Shakedown temperature swing of a metal film on a stiff die

A metal film bonded to a die cannot expand freely, so a change of temperature changes its stress. I want the largest temperature swing that the film can follow cycle after cycle without repeated plastic flow, and the plastic strain per half-cycle when the swing is larger. I say that the film shakes down if the plastic work done on it, summed over an unlimited number of cycles, stays finite.

1. Premises and conventions

The axes x and y lie in the plane of the film and z is normal to it. Tension and extension count as positive. Strains are small, shear strains are tensor components, and a repeated index i, j or k is summed. The film is in mechanical equilibrium at each instant, with no body forces.

P1, geometry. The film has uniform thickness and no lateral edges. Its lower face is bonded to the die without slip and its upper face is free of traction. Its displacement is the uniform in-plane expansion of the die plus a part that depends on z alone.

P2, die. The die is stiff, in the sense that the film neither stretches nor bends it. Its in-plane strain is its free thermal strain, with the same expansion coefficient αs in every in-plane direction. I relax this last condition in section 7.

P3, temperature. Film and die share one uniform temperature T. A cycle consists of a monotonic heating from Tc to Th = Tc + ΔT and a monotonic cooling back to Tc. Each of the two is a half-cycle.

P4, elasticity. The film is isotropic, with expansion coefficient αf, Young's modulus E > 0 and Poisson's ratio ν between −1 and 1/2. Its strain is the sum of an elastic, a thermal and a plastic part. The elastic part obeys Hooke's law,

εᵉij = [(1 + ν)σij − ν δij σkk]/E,   (1)

where δij is the Kronecker symbol. The shear modulus is G = E/[2(1 + ν)].

P5, plasticity. The film is perfectly plastic and rate independent: it neither hardens nor creeps. With the stress deviator sij = σij − δij σkk/3 and the yield stress σY, it obeys the von Mises condition

σeq = √(3 sij sij/2) ≤ σY   (2)

and the associated flow rule

dεᵖij = (3/2)(sij/σY) dp,  dp ≥ 0.   (3)

Here p is the accumulated equivalent plastic strain. Its increment dp vanishes unless σeq equals σY and stays there during the increment.

P6, constants and initial state. E, ν, σY, αf and αs depend neither on temperature nor on the number of cycles. At the start, at T = Tc, the film carries a uniform stress σxx = σyy = σ0, σxy = 0, with |σ0| ≤ σY. I count total, thermal and plastic strains from this state.

The expansion mismatch is Δα = αf − αs. I take Δα > 0 during the derivation and restore the other sign in section 5.

2. Reduction to one stress component

By P1 no stress depends on x or y. The equilibrium equations then reduce to ∂σiz/∂z = 0. The three components σiz vanish at the free upper face, so they vanish through the whole thickness, and the film is in plane stress.

By P1 and P2 the in-plane strain at every height in the film is that of the die:

εxx = εyy = αs(T − Tc),  εxy = 0.   (4)

I first show that the stress stays equibiaxial, even during flow. Let D = σxx − σyy. By (4) the difference εxx − εyy does not change. Its thermal part is zero, its elastic part changes by dD/(2G) according to (1), and its plastic part changes by (3/2)(D/σY) dp according to (3). Hence

dD/(2G) + (3/2)(D/σY) dp = 0.   (5)

The solution is D = D0 exp(−3Gp/σY), and the initial value D0 is zero by P6. So D stays zero. The shear stress σxy obeys the same equation with the same initial value and stays zero too. One number therefore describes the stress: σxx = σyy = σ. By (3) the two in-plane plastic strains are then equal as well, and I call their common value εp.

For this stress, (1) gives the in-plane elastic strain (σ − νσ)/E = σ/M, where

M = E/(1 − ν)   (6)

is the biaxial modulus. I now set the sum of the elastic, thermal and plastic strains, each counted from the initial state, equal to the strain (4) imposed by the die:

(σ − σ0)/M + αf(T − Tc) + εp = αs(T − Tc).

Solving for the stress gives

σ = σ0 − M[Δα(T − Tc) + εp],   (7)

or, in increments,

dσ = −M(Δα dT + dεp).   (8)

Heating without flow thus drives the film toward compression. The film thickness appears in neither equation.

3. Yield and flow under equibiaxial stress

The principal stresses are (σ, σ, 0) and their mean is 2σ/3. The deviator has the principal values (σ/3, σ/3, −2σ/3), so sij sij = 2σ²/3 and σeq = |σ|. Condition (2) becomes

−σY ≤ σ ≤ σY.   (9)

The admissible stresses fill an interval of width 2σY. At either end of it I insert the deviator into (3) and find

dεp = (1/2) sgn(σ) dp,  dεᵖzz = −2 dεp.   (10)

The in-plane plastic strain changes in the direction of the sign of the stress. The plastic strain normal to the film is twice as large and opposite, so flow conserves volume, and the equivalent plastic strain grows by dp = 2|dεp|. Both in-plane directions contribute to the plastic work per unit volume, while the normal direction carries no stress:

dW = 2σ dεp = 2σY |dεp| = σY dp.   (11)

By (11), shakedown is the same as a finite sum of the magnitudes of all plastic strain increments.

4. One heating and one cooling

During heating dT > 0, and I distinguish three situations.

If |σ| < σY, there is no flow by P5, and (8) gives dσ = −MΔα dT.

If σ = +σY, flow would require dεp > 0 by (10) and dσ = 0 by P5. But (8) gives dσ < 0 for any dεp ≥ 0. So the film does not flow; it unloads elastically.

If σ = −σY, an elastic step would carry the stress below −σY and violate (9). So the film flows at constant stress, and (8) with dσ = 0 gives dεp = −Δα dT.

A heating that starts from the stress σc therefore lowers the stress linearly until it reaches −σY, after a temperature rise of (σc + σY)/(MΔα). Any further rise goes into plastic strain. To write this compactly I define the stress range that a purely elastic film would traverse,

S = MΔα ΔT.   (12)

The stress σh at the hot end and the change δh of εp during the heating are

σh = max(σc − S, −σY),
δh = −max(S − σY − σc, 0)/M.   (13)

The second line is −Δα times the part of the swing that remains after yielding has begun, or zero if yielding does not begin.

During cooling dT < 0, and the same three arguments hold with the two ends of the interval (9) exchanged. The stress rises linearly until it reaches +σY, and the film then flows with dεp = −Δα dT > 0. The stress σc′ on return to Tc and the change δc of εp during the cooling are

σc′ = min(σh + S, σY),
δc = max(S − σY + σh, 0)/M.   (14)

Neither (13) nor (14) contains the duration of a half-cycle or the shape of the temperature waveform. Both depend on the temperatures through ΔT alone.

5. Repeated cycles

I insert (13) into (14). Since max(σc − S, −σY) + S = max(σc, S − σY), one full cycle maps the cold stress as

σc′ = min(max(σc, S − σY), σY).   (15)

The behaviour of this map depends on whether S − σY lies above σY, that is, on whether S exceeds 2σY.

First case: S ≤ 2σY. Both σ0 and S − σY are at most σY, so the outer minimum in (15) has no effect. After the first cycle the cold stress is

σc = max(σ0, S − σY).

If σ0 ≥ S − σY, then δh = 0 by (13), and the first heating is elastic. If σ0 < S − σY, the first heating ends at −σY and leaves the plastic strain −(S − σY − σ0)/M. In either event σh + S = max(σ0, S − σY) ≤ σY, so δc = 0 by (14): the first cooling is elastic.

The second heating starts from σc ≥ S − σY, so now δh = 0. It retraces the first cooling and ends at the same hot stress, and the second cooling returns to the same σc. By induction every later cycle does the same. All plastic flow is confined to the first heating, the total plastic work is finite, and the film shakes down. By (7), the plastic strain of the first heating has shifted the whole stress range upward by just the amount needed to fit it into the interval (9).

Second case: S > 2σY. Now σ0 − S ≤ σY − S < −σY for every admissible initial stress, so the first heating ends at σh = −σY. Then σh + S > σY, so the first cooling ends at σc = +σY, and (14) gives

δc = (S − 2σY)/M.

The second heating starts from +σY and ends at −σY, and (13) gives

δh = −(S − 2σY)/M.

The film is again at Th with the stress −σY, as it was after the first heating, so these two half-cycles repeat indefinitely. Each adds the same positive amount of plastic work by (11). The sum diverges and the film does not shake down.

The two cases cover all swings. It remains to treat Δα < 0. Equations (7) to (11) keep their form when Δα, σ, σ0 and the plastic strains all change sign, so the results carry over with |Δα| in place of Δα. For Δα = 0 the stress does not change at all. With (6) and (12), the condition S ≤ 2σY gives the first result: under P1 to P6 the film shakes down if and only if

ΔT ≤ ΔT* = 2σY(1 − ν)/(E|Δα|).   (16)

The second result is the magnitude of the in-plane plastic strain in each half-cycle after the first heating, for ΔT > ΔT*:

Δεp = |Δα| ΔT − 2σY(1 − ν)/E = |Δα|(ΔT − ΔT*).   (17)

Of the mismatch strain |Δα| ΔT, the part 2σY/M is taken up elastically while the stress crosses from one yield limit to the other, and (17) is the remainder.

The initial stress appears in neither (16) nor (17). It does fix the onset of first yield, which for Δα > 0 comes after a rise of (σ0 + σY)/(MΔα). For a film that starts free of stress this rise is ΔT*/2. Such a film has three regimes: it stays elastic for ΔT ≤ ΔT*/2, it flows once and then cycles elastically for ΔT*/2 < ΔT ≤ ΔT*, and it flows in every half-cycle for ΔT > ΔT*.

Read as a condition on the metal, (16) says that a prescribed swing leads to shakedown when the yield stress is at least M|Δα| ΔT/2.

6. The steady loop above the limit

I return to Δα > 0 and take ΔT > ΔT*. The steady cycle has four branches. From Tc to Tc + ΔT* the stress falls elastically from +σY to −σY. From there to Th the film flows in compression. On cooling from Th to Th − ΔT* the stress rises elastically to +σY. From there back to Tc the film flows in tension.

Since δh + δc = 0, the plastic strain does not drift from cycle to cycle. By (7) it alternates between (σ0 − σY)/M at the cold end and (σ0 + σY − S)/M at the hot end. The equivalent plastic strain does accumulate: by (10) it grows by 2Δεp per half-cycle, or 4Δεp per cycle. By (11) the plastic work per cycle and unit volume of film is

W = 4σY Δεp.   (18)

I check this against the area of the loop. The mechanical strain in each in-plane direction is e = −Δα(T − Tc), and by (8) de = dσ/M + dεp. The elastic term contributes nothing to ∮σ de over the closed loop, so by (11) the plastic work per cycle and unit volume is 2∮σ de. In the plane of e and σ the four branches form a parallelogram. Its two sides of constant stress have length Δεp and lie 2σY apart, so its area is 2σY Δεp. Twice this area reproduces (18).

7. A die whose expansion depends on direction

I now let the die have two different principal in-plane expansion coefficients and keep the other premises. I lay x and y along the principal directions and call the two mismatches Δα1 and Δα2. No shear strain is imposed in these axes, so σxy stays zero by the argument of section 2. I introduce the means and half-differences

a = (Δα1 + Δα2)/2,  b = (Δα1 − Δα2)/2,
u = (σxx + σyy)/2,  v = (σxx − σyy)/2.

By (1), the mean of the two in-plane elastic strains is u/M and their half-difference is v/(2G). Without flow these must cancel the mismatch strains, so

du = −Ma dT,  dv = −2Gb dT.   (19)

In plane stress without shear, (2) gives σeq² = σxx² − σxx σyy + σyy² = u² + 3v². In the plane with coordinates u and √3 v, the admissible stresses therefore fill a disc of radius σY. By (19) an elastic half-cycle is a straight segment in this plane, of length ΔT √(M²a² + 12G²b²). Its length equals the diameter of the disc at the swing

ΔT** = 2σY/√(M²a² + 12G²b²).   (20)

For ΔT > ΔT** the segment does not fit into the disc. In every half-cycle, plastic strain must then alter the stress by at least the excess length. That alteration is linear in the plastic strain, so each half-cycle needs a plastic strain above a fixed positive minimum, and the plastic work diverges.

For ΔT < ΔT** I use Melan's theorem. It applies at small strain to an elastic-perfectly plastic body with constant moduli, a convex yield surface and associated flow. It states that the total plastic work is finite if some time-independent residual stress, added to the elastic thermal stress, keeps the sum strictly inside the yield surface throughout the cycle. Any uniform in-plane stress can serve as a residual stress here, because it satisfies equilibrium and the free-surface condition and the stiff die supplies the reaction. I choose the one that centres the segment on the origin. The segment then lies strictly inside the disc, and the film shakes down.

So (20) is the shakedown limit for this die. For b = 0 it reduces to (16), and at fixed mean mismatch any b ≠ 0 lowers it. Equations (17) and (18) rest on equibiaxial stress and belong to b = 0.

8. Numerical illustration: an aluminium anode on a β-Ga2O3 diode

I model the anode as the film and the β-Ga2O3 chip as the stiff die of P1 to P6. For aluminium I use the compiled room-temperature elastic constants C11 = 106.75 GPa, C12 = 60.41 GPa and C44 = 28.34 GPa (listed by Blaschke) and the compiled expansion coefficient αf = 23.1 ppm/K (Kaye and Laby Online). By P6 I hold them fixed over the cycle.

Three parameters are assumed: a yield stress σY = 100 MPa, an in-plane expansion coefficient of the die αs = 5 ppm/K, and an initial stress σ0 = 0 MPa at Tc = 300 K. The stresses, swings and strains below are therefore those of this model, not measured properties of the anode or of β-Ga2O3.

P4 needs isotropic constants, so I take the film to be an untextured polycrystal. The cubic stiffness tensor has the eigenvalue C11 + 2C12 for dilatation, which gives the bulk modulus

B = (C11 + 2C12)/3 = 75.9 GPa.

Its five shear eigenvalues are C11 − C12 (twice) and 2C44 (three times). The Voigt average sets 2G equal to their arithmetic mean and the Reuss average sets it equal to their harmonic mean:

GV = (C11 − C12 + 3C44)/5 = 26.3 GPa,
GR = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 26.0 GPa.

For the model I adopt the Hill mean, G = (GV + GR)/2 = 26.1 GPa. The relations of isotropic elasticity then give

E = 9BG/(3B + G) = 70.4 GPa,
ν = (3B − 2G)/[2(3B + G)] = 0.345,
M = E/(1 − ν) = 107.5 GPa.

The mismatch is Δα = 18.1 ppm/K, so the elastic stress changes by MΔα = 1.95 MPa per kelvin. The elastic strain range between the two yield limits is 2σY/M = 0.00186. Equation (16) gives

ΔT* = 102.8 K,

and the initially stress-free film first yields after a rise of 51.4 K. I follow one swing on each side of the limit with (13) and (14).

A swing of 80 K lies between ΔT*/2 and ΔT*, with S = 156 MPa:

First heating: final stress −100 MPa, change of εp −5.18 × 10⁻⁴.
First cooling: final stress 55.6 MPa, no flow.
Second heating: final stress −100 MPa, no flow.

The anode flows once and then cycles elastically between these two stresses.

A swing of 150 K exceeds ΔT*, with S = 292 MPa:

First heating: final stress −100 MPa, change of εp −0.00178.
First cooling: final stress 100 MPa, change of εp 8.54 × 10⁻⁴.
Second heating: final stress −100 MPa, change of εp −8.54 × 10⁻⁴.

In the steady cycle the anode flows in compression from 403 K up to 450 K and in tension from 347 K down to 300 K. Of the mismatch strain 0.00271, equation (17) assigns Δεp = 8.54 × 10⁻⁴ to plastic flow in each half-cycle. By (18) the plastic work is 0.342 J/cm³ per cycle. Shakedown at this swing would require a yield stress of at least 146 MPa.

The plot compares the plastic strain of the first heating with that of each later half-cycle as the swing grows, for σY = 100 MPa, Δα = 18.1 ppm/K and an initially stress-free anode. The first heating produces flow above ΔT*/2 = 51.4 K, but the later half-cycles do so only above ΔT* = 102.8 K, so between these swings the anode flows once and shakes down. Beyond its threshold each curve rises with the slope Δα.

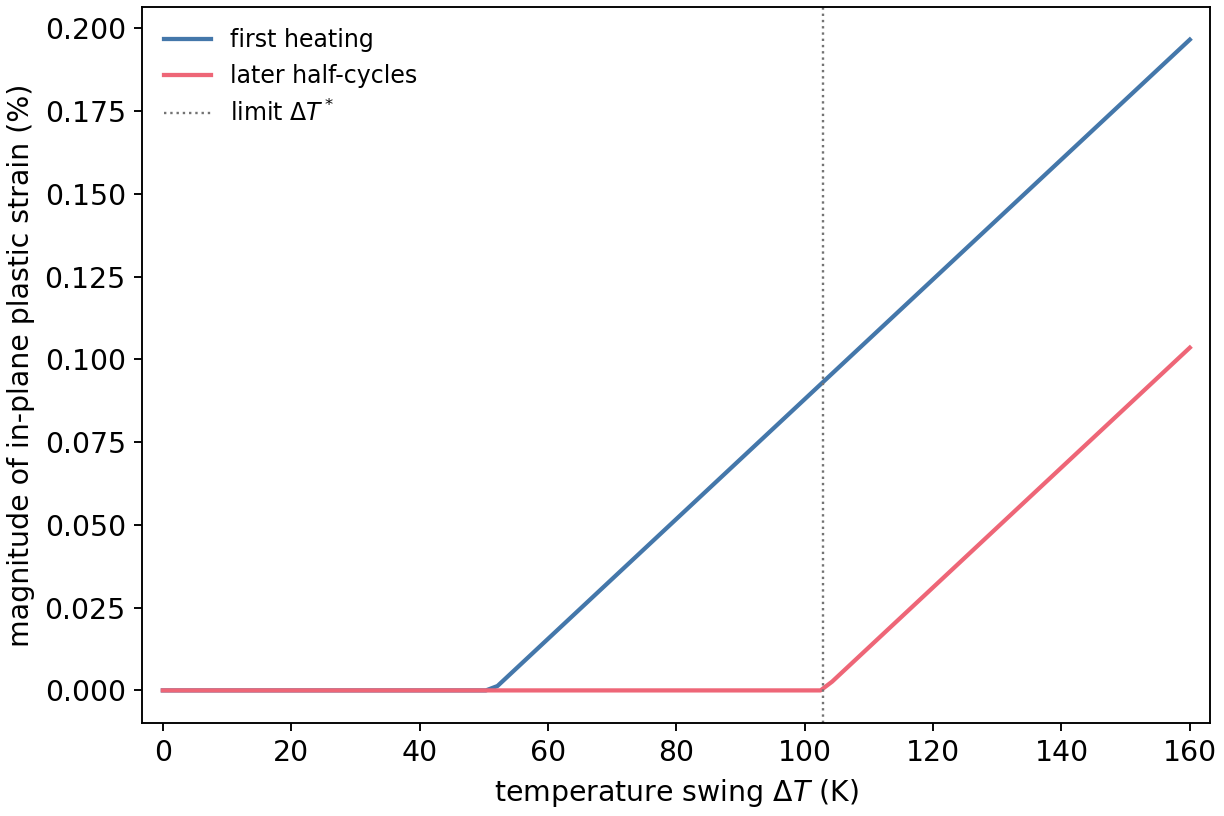

Finally I give the model die the assumed principal coefficients 3 ppm/K and 7 ppm/K, which have the same mean as before. Then b = 2.0 ppm/K, and (20) gives ΔT** = 102.4 K. The directional expansion lowers the shakedown swing of the model anode by 0.43 percent from its equibiaxial value of 102.8 K.